# Filtering of guide roughness by the copolymer

A block copolymer domain edge that follows a rough resist guide copies the guide's slow undulations and smooths its fast ones. Let the guide edge have variance $s^2$ and exponential correlation length $a$. Let the copolymer edge respond to a guide undulation of wavenumber $q$ with amplitude factor $1/(1+b^2q^2)$, where $b$ is a length. The variance transferred to the copolymer edge, without thermal noise, is then

$$
\sigma_u^2=s^2\,\frac{a(2a+b)}{2(a+b)^2}.
$$

This page derives the response from an energy, obtains the variance in real space, repeats the calculation in wavenumber space, and draws the consequences for a guide with short correlation length.

## Premises and conventions

The coordinate $x$ runs along the line. The guide edge is displaced from its mean position by $g(x)$, and the neighbouring copolymer domain edge is displaced from its own mean position by $u(x)$. Both displacements are perpendicular to $x$ and lie in the plane of the film. A constant distance between the two mean positions drops out of $g$ and $u$.

The derivation uses four premises.

1. **The guide is statistically stationary.** It has zero mean and the covariance
$$
C_g(r)=\langle g(x)g(x+r)\rangle=s^2e^{-|r|/a}.
$$
Angle brackets denote an average over many guides made in the same way. No Gaussian distribution is assumed.

2. **The copolymer edge has a line tension** $\tau>0$, an energy per length. It is the interfacial energy per area times the film thickness, for a displacement that is uniform through the film.

3. **The guide holds the edge harmonically.** A mismatch $u-g$ costs the energy $\tfrac{\kappa}{2}(u-g)^2$ per length of line, with $\kappa>0$.

4. **The slope of the copolymer edge is small**, $u'^2\ll1$, and the edge has reached equilibrium with a fixed guide.

The line is taken as periodic, and its period then goes to infinity, so that end effects drop out. Fourier transforms and power spectra follow the convention

$$
S(q)=\int_{-\infty}^{\infty}C(r)\,e^{-iqr}\,dr,\qquad
C(0)=\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,S(q).
$$

The spectrum is two-sided: positive and negative $q$ both contribute to the variance. The wavenumber $q$ is $2\pi$ divided by the wavelength.

## Step 1: the response of the edge

An edge element has length $\sqrt{1+u'^2}\,dx$, which for small slope is $(1+\tfrac12u'^2)\,dx$. Apart from a constant, the energy is therefore

$$
F[u]=\int\left[\frac{\tau}{2}u'^2+\frac{\kappa}{2}(u-g)^2\right]dx .
$$

To find the minimum, add an arbitrary periodic deviation $w(x)$ to $u(x)$ and expand:

$$
F[u+w]=F[u]+\int\left[\tau u'w'+\kappa(u-g)w\right]dx
+\int\left[\frac{\tau}{2}w'^2+\frac{\kappa}{2}w^2\right]dx .
$$

Integration by parts turns $\int\tau u'w'\,dx$ into $-\int\tau u''w\,dx$, since the boundary terms of a periodic line cancel. The part linear in $w$ vanishes for every $w$ if

$$
u-b^2u''=g,\qquad b=\sqrt{\tau/\kappa}.
$$

The part quadratic in $w$ is positive for every nonzero $w$, so this $u$ is the unique minimum. The length $b$ compares the two costs: a stiffer edge raises it, and a stronger hold by the guide lowers it.

For a guide undulation $g=g_q\cos qx$, insert $u=u_q\cos qx$. Since $u''=-q^2u$, the equation gives

$$
u_q=H(q)\,g_q,\qquad H(q)=\frac{1}{1+b^2q^2}.
$$

This is the stated response. It multiplies the amplitude. The power spectrum is quadratic in the amplitude and is multiplied by $H^2$.

### Why thermal noise can be set apart

At temperature $T$ the edge fluctuates about the minimum, and its full displacement is $u+w$. With the linear part gone, the Boltzmann weight of $w$ is

$$
\exp\left\{-\frac{1}{k_BT}\int\left[\frac{\tau}{2}w'^2+\frac{\kappa}{2}w^2\right]dx\right\}.
$$

It does not contain $g$, so $w$ is statistically independent of the guide and of $u$. It is unchanged under $w\to-w$, so $\langle w\rangle=0$. Hence

$$
\langle(u+w)^2\rangle=\langle u^2\rangle+\langle w^2\rangle .
$$

The thermal variance adds to the transferred variance without a cross term. The quantity sought here is the first term, $\sigma_u^2=\langle u^2\rangle$.

## Step 2: the response in real space

On the infinite line the solution is a weighted average of the guide,

$$
u(x)=\int_{-\infty}^{\infty}h(y)\,g(x-y)\,dy,\qquad
h(y)=\frac{1}{2b}e^{-|y|/b}.
$$

To verify this, transform $h$. The sine part vanishes by symmetry, and

$$
\int_{-\infty}^{\infty}h(y)e^{-iqy}dy
=\frac1b\int_0^\infty e^{-y/b}\cos(qy)\,dy
=\frac1b\,\frac{1/b}{1/b^2+q^2}
=\frac{1}{1+b^2q^2}=H(q).
$$

The homogeneous equation $u-b^2u''=0$ has the solutions $e^{x/b}$ and $e^{-x/b}$. Each grows without bound in one direction, so neither can be added to a stationary edge, and the weighted average is the stationary solution.

At $q=0$ the transform gives $\int h\,dy=1$. A uniform shift of the guide is therefore followed in full.

## Step 3: the variance as a single integral

Square the weighted average and take the mean over guides:

$$
\sigma_u^2=\iint h(y)h(y')\,\langle g(x-y)g(x-y')\rangle\,dy\,dy'
=\iint h(y)h(y')\,C_g(y-y')\,dy\,dy'.
$$

Put $y'=y+r$. Because $C_g$ is even,

$$
\sigma_u^2=\int_{-\infty}^{\infty}K(r)\,C_g(r)\,dr,\qquad
K(r)=\int_{-\infty}^{\infty}h(y)h(y+r)\,dy .
$$

The function $K$ measures how much two copies of the averaging window overlap when one is shifted by $r$. It is even, so it suffices to take $r\ge0$:

$$
K(r)=\frac{1}{4b^2}\int_{-\infty}^{\infty}e^{-(|y|+|y+r|)/b}\,dy .
$$

The absolute values divide the integral into three ranges.

- For $y>0$ the exponent is $-(2y+r)/b$, and the integral is $\tfrac b2e^{-r/b}$.
- For $-r<y<0$ the exponent is $-r/b$, independent of $y$, and the integral is $r\,e^{-r/b}$.
- For $y<-r$ the exponent is $(2y+r)/b$, and the integral is again $\tfrac b2e^{-r/b}$.

Their sum is $(b+r)e^{-r/b}$. Thus, for either sign of $r$,

$$
K(r)=\frac{1}{4b}\left(1+\frac{|r|}{b}\right)e^{-|r|/b}.
$$

## Step 4: the transferred variance

Insert $K$ and $C_g$, and use the symmetry in $r$:

$$
\sigma_u^2=\frac{s^2}{2b}\int_0^\infty\left(1+\frac rb\right)e^{-r/\ell}\,dr,\qquad
\frac1\ell=\frac1a+\frac1b,\qquad \ell=\frac{ab}{a+b}.
$$

The two elementary integrals are $\int_0^\infty e^{-r/\ell}dr=\ell$ and $\int_0^\infty r\,e^{-r/\ell}dr=\ell^2$. Therefore

$$
\sigma_u^2=\frac{s^2}{2b}\left(\ell+\frac{\ell^2}{b}\right)
=\frac{s^2}{2}\left[\frac{a}{a+b}+\frac{a^2}{(a+b)^2}\right].
$$

Over the common denominator the bracket is $[a(a+b)+a^2]/(a+b)^2$, and

$$
\boxed{\;\sigma_u^2=s^2\,\frac{a(2a+b)}{2(a+b)^2}\;}
$$

No step divides by $a-b$, so the result also covers $a=b$, where it gives $\sigma_u^2=\tfrac38s^2$.

## The same result from the power spectrum

The transform of the guide covariance is

$$
S_g(q)=2s^2\int_0^\infty e^{-r/a}\cos(qr)\,dr=\frac{2as^2}{1+a^2q^2}.
$$

The amplitude response enters squared, so

$$
S_u(q)=H(q)^2S_g(q)=\frac{2as^2}{(1+a^2q^2)(1+b^2q^2)^2},
$$

$$
\sigma_u^2=\frac{as^2}{\pi}\int_{-\infty}^{\infty}\frac{dq}{(1+a^2q^2)(1+b^2q^2)^2}.
$$

Start with one factor of $H$. For $a\ne b$, partial fractions give

$$
\frac{1}{(1+a^2q^2)(1+b^2q^2)}
=\frac{1}{a^2-b^2}\left[\frac{a^2}{1+a^2q^2}-\frac{b^2}{1+b^2q^2}\right].
$$

Since $\int_{-\infty}^{\infty}dq/(1+a^2q^2)=\pi/a$, the integral is

$$
\int_{-\infty}^{\infty}\frac{dq}{(1+a^2q^2)(1+b^2q^2)}
=\frac{\pi(a-b)}{a^2-b^2}=\frac{\pi}{a+b},
$$

and continuity extends it to $a=b$. To reach the squared factor, introduce a positive number $c$:

$$
J(c)=\int_{-\infty}^{\infty}\frac{dq}{(1+a^2q^2)(c+b^2q^2)} .
$$

Taking $c$ out of the second factor replaces $b$ by $b/\sqrt c$ and supplies a factor $1/c$. Hence

$$
J(c)=\frac1c\,\frac{\pi}{a+b/\sqrt c}=\frac{\pi}{ca+b\sqrt c}.
$$

Differentiation under the integral is allowed near $c=1$: for $c\ge\tfrac12$ the differentiated integrand is at most $4/(1+a^2q^2)$ in magnitude, which is integrable. It produces the squared factor with a minus sign, so the required integral is

$$
-J'(1)=\pi\,\frac{a+b/2}{(a+b)^2}=\frac{\pi(2a+b)}{2(a+b)^2}.
$$

Multiplication by $as^2/\pi$ reproduces the boxed result.

## Consequences

### One ratio controls the filtering

With $t=b/a$, the transferred fraction of the variance is

$$
f(t)=\frac{\sigma_u^2}{s^2}=\frac{2+t}{2(1+t)^2},\qquad
f'(t)=-\frac{3+t}{2(1+t)^3}<0 .
$$

The fraction falls steadily from 1 at $t=0$ towards 0 as $t\to\infty$. At fixed $s$ and $b$, a shorter guide correlation length gives a smoother copolymer edge.

The relation can be inverted to find the filter length needed for a chosen fraction $f$. With $p=1+t$ it reads $2fp^2-p-1=0$, whose positive root gives

$$
\frac ba=\frac{1+\sqrt{1+8f}}{4f}-1 .
$$

To halve the root-mean-square roughness, set $f=\tfrac14$. The answer is $b=\sqrt3\,a$.

### Short correlation length

The fraction can be rewritten without approximation as

$$
f=\frac{a}{2b}\left[1-\frac{a^2}{(a+b)^2}\right].
$$

For $a\ll b$ the bracket tends to 1, and $\sigma_u^2\to s^2a/(2b)$. In this limit the variance depends on the guide through the product $s^2a$. The bracket is smaller than 1, so the limiting form lies above the full result at every finite $b/a$.

The full fraction $f$ is compared with its limiting form $a/(2b)$ as a function of $b/a$, the only parameter of either curve, on logarithmic axes. The two curves merge towards large $b/a$. Towards small $b/a$ the full fraction levels off near 1, while the limiting form keeps rising and exceeds 1.

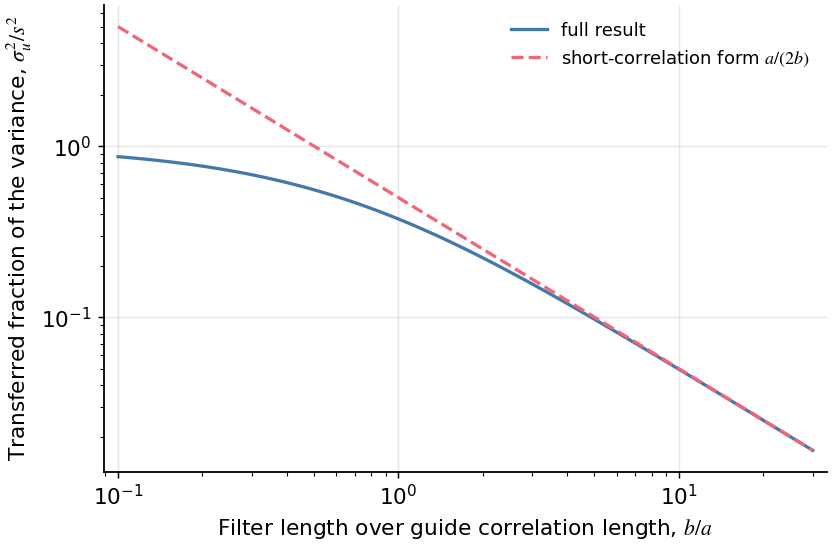

### Slow undulations survive

At $q=0$ the response is 1, so

$$
S_u(0)=S_g(0)=2as^2 .
$$

Without thermal noise, this fixes the placement error averaged over a long piece of line. For a piece of length $L$ the variance of the mean displacement is

$$
\operatorname{var}(\bar u_L)=\frac1L\int_{-L}^{L}\left(1-\frac{|r|}{L}\right)C_u(r)\,dr .
$$

As $L\to\infty$, the integral tends to $\int C_u\,dr=S_u(0)$. The same argument applies to $g$. Both edges therefore have a mean-displacement variance that approaches $2as^2/L$. Without thermal noise, the copolymer edge has less local roughness than the guide and the same long-length placement error.

### Correlation between edge and guide

The covariance of the two edges at the same $x$ contains one averaging window:

$$
\langle ug\rangle=\int_{-\infty}^{\infty}h(r)C_g(r)\,dr
=\frac{s^2}{b}\int_0^\infty e^{-r/\ell}dr=\frac{s^2a}{a+b}.
$$

This differs from $\sigma_u^2$, which contains two windows. Division by both standard deviations gives the correlation coefficient

$$
\rho=\frac{\langle ug\rangle}{s\,\sigma_u}=\sqrt{\frac{2a}{2a+b}} .
$$

A short guide correlation length thus weakens the point-by-point resemblance between the edges as well as the roughness.

### A check on the small slope

Stationarity makes $\langle uu'\rangle$ independent of $x$. Its derivative vanishes, so $\langle u'^2\rangle=-\langle uu''\rangle$. Inserting $u''=(u-g)/b^2$ gives

$$
\langle u'^2\rangle=\frac{\langle ug\rangle-\sigma_u^2}{b^2}
=\frac{s^2}{b^2}\left[\frac{a}{a+b}-\frac{a(2a+b)}{2(a+b)^2}\right]
=\frac{s^2a}{2b(a+b)^2}.
$$

This expression tests whether the slope transferred from the guide is small.

## Numerical illustration: an extreme-ultraviolet resist guide

Consider a model guide printed in extreme-ultraviolet resist, with an assumed root-mean-square edge roughness $s=$ 1.2 nm and an assumed correlation length $a=$ 5 nm. The copolymer edge has an assumed filter length $b=$ 20 nm. The correlation length is shorter than the filter length, with $b/a=$ 4.

The transferred fraction of the variance is

$$
f=\frac{a(2a+b)}{2(a+b)^2},
$$

which evaluates to 0.120. Numerical integration of the power spectrum gives 0.120, in agreement. The transferred variance is 0.173 nm², and its square root is $\sigma_u=$ 0.416 nm. The short-correlation form $s\sqrt{a/(2b)}$ gives 0.424 nm, slightly above the full result.

The correlation coefficient between copolymer edge and guide is $\rho=$ 0.577. The root-mean-square slope transferred from the guide is 0.0170, which is small compared with 1. In this model the copolymer lowers the root-mean-square roughness inherited from the guide from 1.2 nm to 0.416 nm, before the thermal variance is added.